# Removing phase conflicts at minimum cost: the dual T-join

An alternating phase-shifting mask gives each clear feature $v$ a phase $\pi s_v$, with $s_v\in\{0,1\}$. Call $s_v$ the *colour* of the feature, and the list $s$ of all colours a *colouring*. The *conflict graph* $G=(V,E)$ has one vertex for each feature and one edge for each pair of features whose spacing is below a threshold. An edge $e=uv$ stands for the constraint $s_u\ne s_v$. Deleting the edge lifts that constraint at a cost $w_e$.

We work under three premises.

1. $G$ is finite and connected, has no loops, and comes with a drawing in the plane in which no edges cross.
2. The costs are positive and additive: an edge set $D$ costs $w(D)=\sum_{e\in D}w_e$.
3. Deleting an edge leaves the other edges and their costs unchanged.

An edge set $D$ is a *repair* if the remaining graph $G-D$ is two-colourable, that is, if some colouring satisfies all its constraints. We seek the least cost $W_{\min}$ of a repair, and a repair that attains it.

## Problem 1. Opposite phases and odd cycles

Two identical apertures are imaged coherently by a scalar, linear, shift-invariant system. One aperture centred at the origin gives an even image amplitude $\psi(x)$. The two images are centred at $\pm x_0$, with $\psi(x_0)\ne0$, and differ in phase by $\varphi$. Which $\varphi$ makes the midpoint dark? Can all neighbours in a ring of $k$ features have this phase difference?

**Solution.** The amplitudes add to $\psi(x+x_0)+e^{i\varphi}\psi(x-x_0)$. Since $\psi$ is even, the intensity at the midpoint is

$$I(0)=|\psi(x_0)|^2\,|1+e^{i\varphi}|^2=2|\psi(x_0)|^2(1+\cos\varphi).$$

It vanishes at $\varphi=\pi$. This opposite-phase condition is the constraint carried by an edge, and it can be written $s_u+s_v\equiv1\pmod 2$.

> **Predict.** Walk round a ring of three features and change colour at every step. With which colour do you return to the start?

You return with the wrong one. For a general ring, add the $k$ constraints. Each colour appears twice on the left, so the sum reads $0\equiv k\pmod2$. An odd ring therefore has no valid colouring, whereas an even ring is satisfied by alternating the colours. It follows that every repair contains at least one edge of every odd cycle of $G$.

## Problem 2. From deletions to colourings

For any colouring $s$, let $M(s)$ be the set of edges whose two ends have the same colour. Show that a cheapest repair has the form $M(s)$.

**Solution.** The set $M(s)$ is a repair, because $s$ satisfies every edge outside it. So is any set that contains $M(s)$.

Conversely, let $D$ be a repair and let $s$ satisfy $G-D$. Each edge violated by $s$ must have been deleted, so $M(s)\subseteq D$.

> **Predict.** Can a cheapest repair contain an edge that $s$ satisfies? Which premise decides?

It cannot, by premise 2. Restoring such an edge would leave a repair and lower the cost by $w_e>0$. Hence a cheapest repair equals $M(s)$ for some $s$.

Put $\sigma_v=(-1)^{s_v}$. The quantity $(1+\sigma_u\sigma_v)/2$ is 1 for equal colours and 0 for different ones, so

$$W_{\min}=\min_s w\big(M(s)\big)=\min_s\sum_{uv\in E}w_{uv}\,\frac{1+\sigma_u\sigma_v}{2}.\tag{1}$$

Exchanging the two colours everywhere leaves $M(s)$ unchanged. We may thus fix the colour of one vertex, which leaves $2^{|V|-1}$ colourings in (1).

## Problem 3. Counting odd faces

The drawing divides the plane into *faces*, one of which is the unbounded outer face $O$. Because $G$ is connected, the boundary of each face $f$ is a single closed walk. Its number of steps is the *length* $\ell(f)$; an edge with $f$ on both sides is traversed twice and counts twice. Let $T$ be the set of faces of odd length, with $O$ included if its length is odd. Show that $|T|$ is even, and find when $O$ belongs to $T$.

**Solution.** Each edge has two sides, and each side contributes one step to the boundary of one face. Therefore

$$\sum_f\ell(f)=2|E|,\tag{2}$$

where the sum includes $O$. A sum of integers is even when it has an even number of odd terms, and odd otherwise. So $|T|$ is even.

> **Predict.** A layout has three bounded faces of odd length. What can you say about its outer face without tracing it?

It is odd, since it must bring the number of odd faces up to an even one. In general, $O\in T$ if and only if the number of bounded odd faces is odd.

## Problem 4. What a colouring does to the faces

The *dual graph* $G^*$ has one vertex for each face of $G$, including $O$. For each edge $e$ of $G$ it has an edge $e^*$, of the same cost $w_e$, that joins the faces on the two sides of $e$. Parallel dual edges are kept, and an edge with the same face on both sides gives a loop, which adds 2 to the degree.

For $D\subseteq E$, write $D^*$ for the set of its dual edges and $\deg_D(f)$ for the degree of $f$ in $D^*$. Equivalently, $\deg_D(f)$ counts the steps of the boundary walk of $f$ that run along edges of $D$. The set $D^*$ is called a *$T$-join* if

$$\deg_D(f)\ \text{is odd for } f\in T\ \text{and even for } f\notin T.\tag{3}$$

Show that $M(s)^*$ is a $T$-join for every colouring $s$.

**Solution.** Follow the boundary walk of a face $f$. The colour stays the same along an edge of $M(s)$ and changes along any other edge. The number of colour changes is thus $\ell(f)-\deg_{M(s)}(f)$.

> **Predict.** The walk ends where it began. What does this imply for the number of changes?

The number is even, because the walk returns to its starting colour. Hence

$$\deg_{M(s)}(f)\equiv\ell(f)\pmod2 .$$

The right side is odd for the faces in $T$ and even for the rest, which is condition (3). The argument uses nothing but a closed boundary walk, so it holds for $O$ as it does for a bounded face.

## Problem 5. From a T-join back to the phases

Let $D^*$ be any $T$-join. Construct a colouring with $M(s)=D$, and express $W_{\min}$ in terms of the dual graph.

**Solution.** Let $K=E\setminus D$ be the set of retained edges. By (3),

$$\deg_K(f)=\ell(f)-\deg_D(f)$$

is even for every face.

Now take any cycle $Z$ of $G$. The drawing has no crossings, so by the Jordan curve theorem $Z$ has an inside, and each face lies either inside or outside it.

> **Predict.** Add $\deg_K(f)$ over the faces inside $Z$. How often is an interior edge counted, and how often an edge of $Z$?

An interior edge has both sides inside and is counted twice. An edge of $Z$ has one side inside and is counted once. With $K_{\rm in}$ the set of retained interior edges,

$$\sum_{f\text{ inside }Z}\deg_K(f)=2|K_{\rm in}|+|K\cap Z|.$$

Every term on the left is even. So every cycle of $G$ contains an even number of retained edges.

Choose a spanning tree of $G$ and give its root the colour 0. Move outward along the tree, changing colour across an edge of $K$ and keeping it across an edge of $D$. This colours every vertex, and the tree edges obey the rule "ends differ on $K$, ends agree on $D$" by construction.

An edge $uv$ outside the tree closes a cycle with the tree path from $u$ to $v$. If $uv\in K$, the path contains an odd number of retained edges, so $s_u\ne s_v$. If $uv\in D$, the path contains an even number, so $s_u=s_v$. The rule holds on all edges, and $M(s)=D$.

The colour of the root was the one free choice. Together with Problem 4, this makes the $T$-joins correspond one to one with the colourings in which one vertex has a fixed colour. By Problem 2, an edge set is then a repair if and only if its dual contains a $T$-join, and (1) becomes

$$W_{\min}=\min\{\,w(J):\ J\text{ is a }T\text{-join of }G^*\,\}.\tag{4}$$

## Problem 6. From a T-join to a perfect matching

Let $d(f,g)$ be the least cost of a path from $f$ to $g$ in $G^*$. The path may pass through any faces, odd or even, including $O$. Such a path exists, because a curve from $f$ to $g$ that avoids the vertices of $G$ crosses a sequence of edges whose duals connect the two faces.

A *perfect matching* $P$ of $T$ is a division of $T$ into pairs, which is possible by Problem 3. Give it the weight $d(P)=\sum_{\{f,g\}\in P}d(f,g)$. Show that the least weight of a perfect matching equals the least cost of a $T$-join.

**Solution.** We prove two inequalities.

*From a matching to a join.* Choose a shortest path for each pair of $P$. Each path has odd degree at its two ends and even degree elsewhere.

> **Predict.** Two of the paths may share an edge. Should that edge be kept or dropped if the parities are to come out right?

It should be dropped. Let $J$ consist of the edges that lie on an odd number of the paths. Modulo 2, the degree of a face in $J$ is the sum of its degrees in the separate paths. Each face in $T$ is an end of one path, and no other face is an end of any. So $J$ is a $T$-join. Dropping edges cannot raise the cost, and therefore

$$w(J)\le d(P).\tag{5}$$

*From a join to a matching.* Let $J$ be any $T$-join. Start at a face $f\in T$ and walk along edges of $J$, using none twice, until no unused edge is available.

> **Predict.** Where can this walk get stuck?

It cannot stop at $f$: on each return an even number of the edge ends at $f$ has been used, and the degree is odd. It cannot stop at a face of even degree, because on arrival an odd number of the edge ends there has been used. So it stops at another face $g\in T$, having cost at least $d(f,g)$.

Remove the edges of the walk. The degrees of $f$ and $g$ become even, and all other parities stay as they were. Repeat until no odd degree remains. The walks share no edges and pair up $T$ into a matching $P'$, so

$$w(J)\ge d(P').\tag{6}$$

Apply (5) to a lightest matching and (6) to a cheapest join. Each minimum is at most the other, so they are equal. With (4), under premises 1 to 3,

$$\boxed{\,W_{\min}=\min_{J\ T\text{-join}}w(J)=\min_{P}\sum_{\{f,g\}\in P}d(f,g)\,}\tag{7}$$

The shortest paths of a lightest matching share no edge. If they did, the positive costs would make (5) strict and produce a $T$-join cheaper than the minimum. A cheapest repair is therefore obtained in four steps.

1. List the odd faces, testing the outer face along with the others.
2. Find their distances in $G^*$ by Dijkstra's algorithm, which applies because the costs are positive.
3. Find a minimum-weight perfect matching of the complete graph on $T$ with these distances as weights, by enumeration or by Edmonds' blossom algorithm.
4. Delete the edges of $G$ crossed by the shortest paths of the matched pairs, and colour the features as in Problem 5.

## Problem 7. The graph of a routing block

A model routing block has seven horizontal wires, each a rectangular clear feature of width $b=$ 50 nm at wafer scale. They are centred on four parallel tracks of pitch $p=$ 100 nm, numbered upward from 0 to 3.

| Wire | Track | Left end (nm) | Right end (nm) |
|---|---|---|---|
| 1 | 0 | 100 | 400 |
| 2 | 0 | 450 | 900 |
| 3 | 1 | 250 | 600 |
| 4 | 1 | 750 | 900 |
| 5 | 2 | 100 | 400 |
| 6 | 2 | 450 | 900 |
| 7 | 3 | 250 | 600 |

Two wires conflict if the shortest distance between their outlines is below an assumed threshold of 75 nm. Find the edges, the faces and $T$. Write $12$ for the edge between wires 1 and 2, and so on.

**Solution.** Wires on neighbouring tracks whose horizontal extents overlap are $p-b=$ 50 nm apart, and so they conflict. This gives the edges $13$, $23$, $24$, $35$, $36$, $46$, $57$ and $67$. The remaining pairs on neighbouring tracks, wire 4 with wire 1 and with wire 5, are separated horizontally by 350 nm and do not conflict.

Along a track, the end-to-end gaps of 50 nm give the edges $12$ and $56$. The gap of 150 nm between wires 3 and 4 exceeds the threshold. So does the spacing of wires two or more tracks apart, which is at least $2p-b=$ 150 nm.

Place each vertex inside its wire and lead each edge straight across the gap that causes it. No edges cross, and the graph is connected. With 7 vertices and 10 edges, Euler's formula for a connected plane graph gives $2-7+10=5$ faces. The four bounded ones are:

| Face | Wires along the boundary | Length |
|---|---|---|
| $A$ | 1, 2, 3 | 3 |
| $B$ | 3, 6, 5 | 3 |
| $C$ | 5, 6, 7 | 3 |
| $Q$ | 2, 4, 6, 3 | 4 |

> **Predict.** Use (2) to find the length of the outer face before tracing it.

Equation (2) gives $\ell(O)=2\cdot10-(3+3+3+4)=7$. The outer boundary indeed runs through the wires 1, 2, 4, 6, 7, 5, 3 and back to 1. The outer face is odd, and

$$T=\{A,B,C,O\}.$$

## Problem 8. The cheapest repair of the block

The model block has the following assumed, dimensionless costs. Find its cheapest repair.

| Edge | Faces joined by its dual | Cost |
|---|---|---|
| $12$ | $A$, $O$ | 6 |
| $13$ | $A$, $O$ | 7 |
| $23$ | $A$, $Q$ | 2 |
| $24$ | $Q$, $O$ | 8 |
| $35$ | $B$, $O$ | 3 |
| $36$ | $B$, $Q$ | 2 |
| $46$ | $Q$, $O$ | 7 |
| $56$ | $B$, $C$ | 6 |
| $57$ | $C$, $O$ | 5 |
| $67$ | $C$, $O$ | 9 |

**Solution.** Run Dijkstra's algorithm from $A$. The nearest face is $Q$, at distance 2. Next comes $B$, reached through $Q$ at distance 4, and then $O$, reached across edge $12$ at distance 6. The last face, $C$, is entered from $B$ at a total of 10 or from $O$ at a total of at least 11, so the route through $B$ is the shorter. The runs from $B$ and $C$ complete the table.

| Pair | Edges crossed by a shortest path | Distance |
|---|---|---|
| $A,B$ | $23$, $36$ | 4 |
| $A,C$ | $23$, $36$, $56$ | 10 |
| $A,O$ | $12$ | 6 |
| $B,C$ | $56$ | 6 |
| $B,O$ | $35$ | 3 |
| $C,O$ | $57$ | 5 |

> **Predict.** The closest pair is $B,O$. Does it belong to the lightest matching?

It does not. Face $A$ has three possible partners, and each choice fixes the other pair:

| Matching | Weight |
|---|---|
| $\{A,B\},\{C,O\}$ | 9 |
| $\{A,O\},\{B,C\}$ | 12 |
| $\{A,C\},\{B,O\}$ | 13 |

Taking the closest pair first forces $A$ to pair with $C$, which gives the heaviest of the three. The middle matching deletes the two end-to-end edges $12$ and $56$, and corresponds to alternating the phase from track to track. The first matching is the lightest, so by (7)

$$D=\{23,\,36,\,57\},\qquad W_{\min}=w_{23}+w_{36}+w_{57},$$

and the model block is repaired at a cost of 9. The degrees in $D^*$ are 1 at each of $A$, $B$, $C$ and $O$, and 2 at $Q$, as (3) requires. The matched faces $A$ and $B$ share no edge; their path runs through the even face $Q$.

The plot below shows the weights of the three matchings as $w_{23}$ is varied with the other nine costs held fixed; each curve levels off once the shortest path from $A$ to its partner avoids edge $23$. By (7) the lowest curve is $W_{\min}$, so $\{23,36,57\}$ stays cheapest up to $w_{23}=$ 5, beyond which the track-to-track repair $\{12,56\}$ takes over at a cost of 12. The matching that pairs $B$ with $O$ is never the lightest.

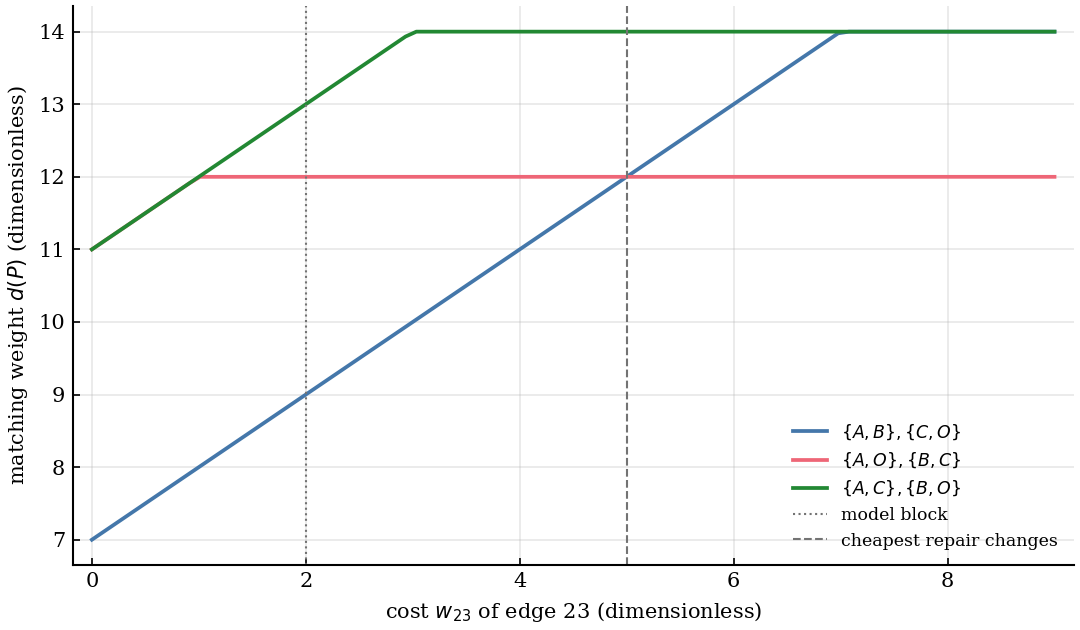

## Problem 9. The phases and the odd outer face

Assign the phases of the repaired block. Then decide whether the outer face could have been left out of $T$, and find $W_{\min}$ when each of the seven edges on the outer boundary carries a surcharge $\Delta\ge0$.

**Solution.** The retained edges form the cycle 1, 2, 4, 6, 5, 3 of even length 6, with wire 7 attached to wire 6. Starting from $s_1=0$ and alternating gives

- phase $0$ for wires 1, 4, 5 and 7;
- phase $\pi$ for wires 2, 3 and 6.

The edges with equal phases at both ends are $23$, $36$ and $57$, so $M(s)=D$. Evaluating (1) for all $2^6$ colourings with $s_1=0$ gives the same minimum, 9, attained by this colouring and by no other.

> **Predict.** Suppose you match the bounded odd faces among themselves. What is left over?

One face is left over, because three faces have no perfect matching. Pairing $A$ with $B$, for example, deletes $23$ and $36$ and leaves the triangle of wires 5, 6 and 7 intact. The outer face must be in $T$, and by (3) every $T$-join then crosses the outer boundary an odd number of times.

> **Predict.** Can a large enough surcharge push all the deletions into the interior of the block?

It cannot. The outer boundary is an odd cycle, so by Problem 1 every repair contains at least one of its edges. With the surcharge, every repair therefore costs at least $W_{\min}+\Delta$. The set $D$ contains one boundary edge, $57$, and attains this bound. Hence

$$W_{\min}(\Delta)=W_{\min}+\Delta,$$

and $D=\{23,36,57\}$ remains a cheapest repair of the block for every $\Delta\ge0$.